# Temperature coefficient of the threshold voltage: Si nMOS with a midgap gate

## 1. Premises and conventions

**Body.** Uniform p-type silicon, acceptor density $N_A$, fully ionised and independent of $T$. Boltzmann statistics hold. Both bands are parabolic with the same temperature-independent density-of-states mass $m_d$. The gap $E_g(T)$ is differentiable.

**Stack.** Long channel, source tied to body, no charge in the oxide or at its interfaces. The oxide capacitance per area $C_{ox}$ and the silicon permittivity $\varepsilon_s$ do not depend on $T$.

**Threshold.** The surface potential equals $2\phi_F$. The depletion approximation holds, and the inversion charge is neglected at this point.

**Signs.** $q>0$ is the elementary charge and $k$ is Boltzmann's constant. Energies are electron energies. The potential $\psi$ is zero in the neutral body, and $V_G$ is the gate voltage relative to the body. The bulk potential is $\phi_F=(E_i-E_F)/q$, with $E_i$ the intrinsic level and $E_F$ the Fermi level of the body. A prime on $E_g$, $\phi_F$ or $\delta$ means $d/dT$.

## 2. The bulk potential

Equal masses give both bands the same effective density of states,

$$N=2\left(\frac{2\pi m_d kT}{h^2}\right)^{3/2}\propto T^{3/2}.$$

The carrier densities are

$$n=N e^{-(E_c-E_F)/kT},\qquad p=N e^{-(E_F-E_v)/kT}.$$

Their product is $np=n_i^2$ with

$$n_i=N e^{-E_g/2kT}.$$

Setting $n=p$ puts the intrinsic level at midgap, $E_i=(E_c+E_v)/2$. Measured from this level, $p=n_i e^{(E_i-E_F)/kT}$.

In the neutral body $p=N_A$, with $n$ neglected against $N_A$. Hence

$$\phi_F=\frac{kT}{q}\ln\frac{N_A}{n_i}.$$

## 3. Its temperature derivative

From the expression for $n_i$,

$$\ln n_i=\text{const}+\tfrac32\ln T-\frac{E_g}{2kT}.$$

The gap itself depends on $T$, so the last term gives two contributions:

$$\frac{d\ln n_i}{dT}=\frac{3}{2T}-\frac{E_g'}{2kT}+\frac{E_g}{2kT^2}
=\frac{3}{2T}+\frac{E_{g0}}{2kT^2},\qquad E_{g0}=E_g-T E_g'.$$

$E_{g0}$ is the value at $T=0$ of the tangent to $E_g(T)$ drawn at the working temperature.

The product rule applied to $\phi_F$ gives

$$\phi_F'=\frac{\phi_F}{T}-\frac{kT}{q}\frac{d\ln n_i}{dT},$$

and therefore

$$\boxed{\;\frac{d\phi_F}{dT}=\frac1T\left(\phi_F-\frac{E_{g0}}{2q}-\frac{3kT}{2q}\right)\;}$$

To read off the sign, insert $\phi_F=E_g/2q+(kT/q)\ln(N_A/N)$:

$$\phi_F'=\frac{E_g'}{2q}-\frac{k}{q}\left(\ln\frac{N}{N_A}+\frac32\right).$$

For $E_g'\le 0$ and $N_A<N$ both contributions are non-positive and the second is negative. So $\phi_F$ falls as $T$ rises.

## 4. The threshold voltage

Let the depletion layer extend from the surface $x=0$ to $x=W$. Poisson's equation there is

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s},\qquad \psi(W)=0,\quad \left.\frac{d\psi}{dx}\right|_{W}=0.$$

Two integrations give

$$\psi(x)=\frac{qN_A}{2\varepsilon_s}(W-x)^2,\qquad \psi_s=\psi(0)=\frac{qN_AW^2}{2\varepsilon_s}.$$

The magnitude of the depletion charge per area is

$$Q_d=qN_AW=\sqrt{2q\varepsilon_sN_A\psi_s}.$$

By Gauss's law the gate carries the opposite charge, so the oxide drops $Q_d/C_{ox}$. With the flat-band voltage $V_{FB}$,

$$V_G=V_{FB}+\psi_s+\gamma\sqrt{\psi_s},\qquad \gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}.$$

At $\psi_s=2\phi_F$ this becomes

$$V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F}.$$

The body factor is the slope of $V_G$ against $\psi_s$ at threshold:

$$m=\left.\frac{dV_G}{d\psi_s}\right|_{2\phi_F}=1+\frac{\gamma}{2\sqrt{2\phi_F}}.$$

## 5. The flat-band voltage

Let $E_{FM}$ be the gate Fermi level, and define its height above the intrinsic level of silicon at flat band,

$$\delta=E_{FM}-E_i.$$

The gate voltage separates the two Fermi levels by $E_{FM}-E_F=-qV_G$. At flat band $V_G=V_{FB}$, so

$$\delta=(E_{FM}-E_F)+(E_F-E_i)=-qV_{FB}-q\phi_F .$$

Solving for $V_{FB}$ and inserting it into $V_T$,

$$V_{FB}=-\frac{\delta}{q}-\phi_F,\qquad V_T=-\frac{\delta}{q}+\phi_F+\gamma\sqrt{2\phi_F}.$$

## 6. The temperature coefficient

Since $N_A$, $\varepsilon_s$ and $C_{ox}$ are constant in $T$, so is $\gamma$. The chain rule gives

$$\frac{dV_T}{dT}=-\frac{\delta'}{q}+\left(1+\frac{\gamma}{\sqrt{2\phi_F}}\right)\phi_F' .$$

The bracket equals $2m-1$ by the definition of $m$:

$$\boxed{\;\frac{dV_T}{dT}=-\frac1q\frac{d\delta}{dT}+(2m-1)\frac{d\phi_F}{dT}\;}$$

The gate enters through $\delta'$. Three alignments follow.

**(a) Gate level at midgap at every temperature.** Then $\delta=0$ and $\delta'=0$:

$$\frac{dV_T}{dT}=(2m-1)\frac{d\phi_F}{dT}.$$

**(b) Metal with fixed work function.** Let the work function $\Phi_M$ and the electron affinity $\chi$ of silicon both be independent of $T$. At flat band the vacuum level is flat. $E_i$ lies $\chi+E_g/2$ below it and $E_{FM}$ lies $\Phi_M$ below it. Thus $\delta=\chi+E_g/2-\Phi_M$ and $\delta'=E_g'/2$:

$$\frac{dV_T}{dT}=-\frac{1}{2q}\frac{dE_g}{dT}+(2m-1)\frac{d\phi_F}{dT}.$$

**(c) n$^+$ polysilicon with its Fermi level at $E_c$.** Then $\delta=E_g/2$, and the coefficient has the same form as in (b).

A gate can therefore be at midgap at one temperature and still have either coefficient (a) or (b). The word "midgap" fixes $V_T$ at that temperature; the slope also requires $\delta'$.

**Sign.** In case (a), $2m-1>1$ and $\phi_F'<0$ under the conditions of section 3, so $V_T$ falls with $T$. In cases (b) and (c), inserting the second form of $\phi_F'$ gives

$$\frac{dV_T}{dT}=(m-1)\frac{E_g'}{q}-(2m-1)\frac{k}{q}\left(\ln\frac{N}{N_A}+\frac32\right),$$

which is negative under the same conditions because $m>1$.

**Oxide capacitance.** At fixed $N_A$ and $T$, a larger $C_{ox}$ lowers $\gamma$ and hence $m$. In case (a) the magnitude of the coefficient then decreases towards $|\phi_F'|$.

## 7. Numerical illustration: TiN gate

Take $T=$ 300 K and $N_A=$ 5 × 10¹⁷ cm$^{-3}$. Compiled values for silicon are $E_g=$ 1.12 eV (300 K; Wing 2021) and a static dielectric constant of 11.7 (300 K; Ioffe Institute).

The remaining inputs are assumed model parameters:

- TiN Fermi level at silicon midgap at this temperature;
- $m_d/m_e=$ 1, with $m_e$ the free-electron mass;
- $dE_g/dT=-$0.25 meV/K, constant near this temperature;
- gate dielectric of thickness 2 nm and relative permittivity 4.

**Bulk.** These give $N=$ 2.51 × 10¹⁹ cm$^{-3}$, which exceeds $N_A$, and $n_i=$ 9.82 × 10⁹ cm$^{-3}$. Then $\phi_F=$ 0.459 V. The tangent gap is $E_{g0}=$ 1.195 eV, so

$d\phi_F/dT=$ −0.592 mV/K.

**Stack.** The oxide drop at threshold is $\gamma\sqrt{2\phi_F}=$ 0.220 V, and $m=$ 1.12. With $\delta=0$ at this temperature, $V_T=$ 0.679 V.

**Coefficient.**

| Alignment of the gate level | $dV_T/dT$ (mV/K) |
|---|---|
| (a) stays at midgap | −0.734 |
| (b) fixed $\Phi_M$ and $\chi$ | −0.609 |

As a check on (a), evaluating $V_T$ directly at 1 K above and below the working temperature and dividing the difference by the interval gives −0.734 mV/K.

The decrease of the coefficient's magnitude towards $|\phi_F'|$ with increasing $C_{ox}$, found in section 6 for case (a), is shown here by thinning the gate dielectric. The plot gives $dV_T/dT$ against dielectric thickness for alignments (a) and (b), at fixed $T=$ 300 K, $N_A=$ 5 × 10¹⁷ cm$^{-3}$ and relative permittivity 4. Curve (a) approaches the level $d\phi_F/dT$ as the dielectric becomes thin, while curve (b) stays above (a) by the constant amount $-E_g'/2q=$ 0.125 mV/K.

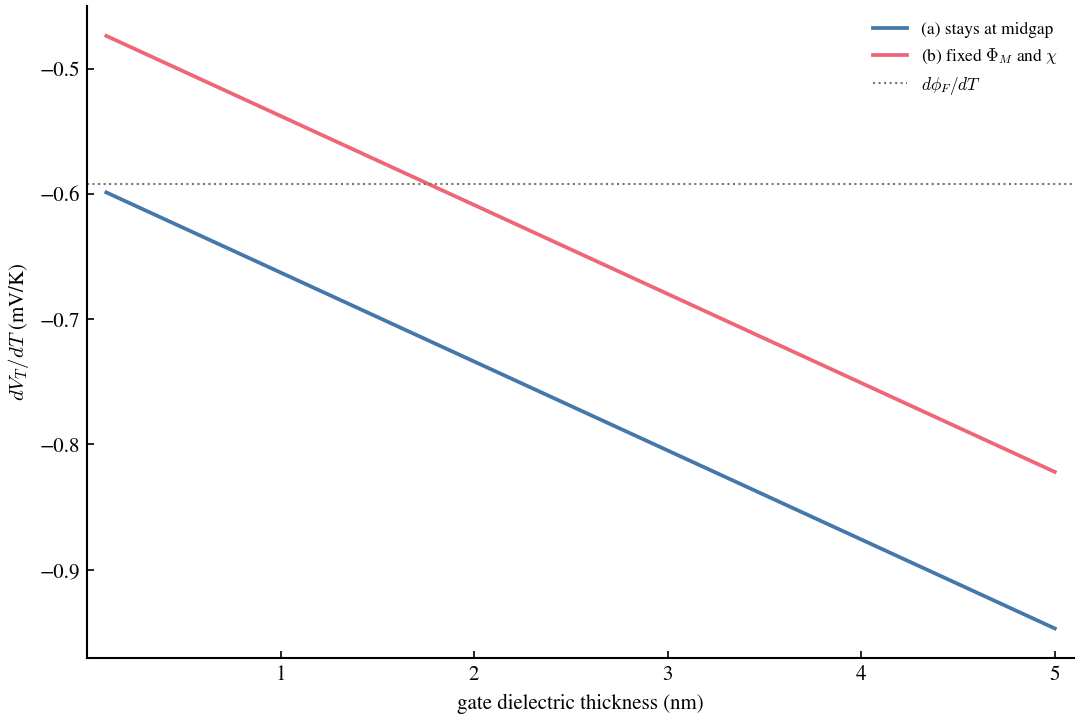

For this model device, a gate level that stays at midgap thus gives a threshold coefficient of −0.734 mV/K.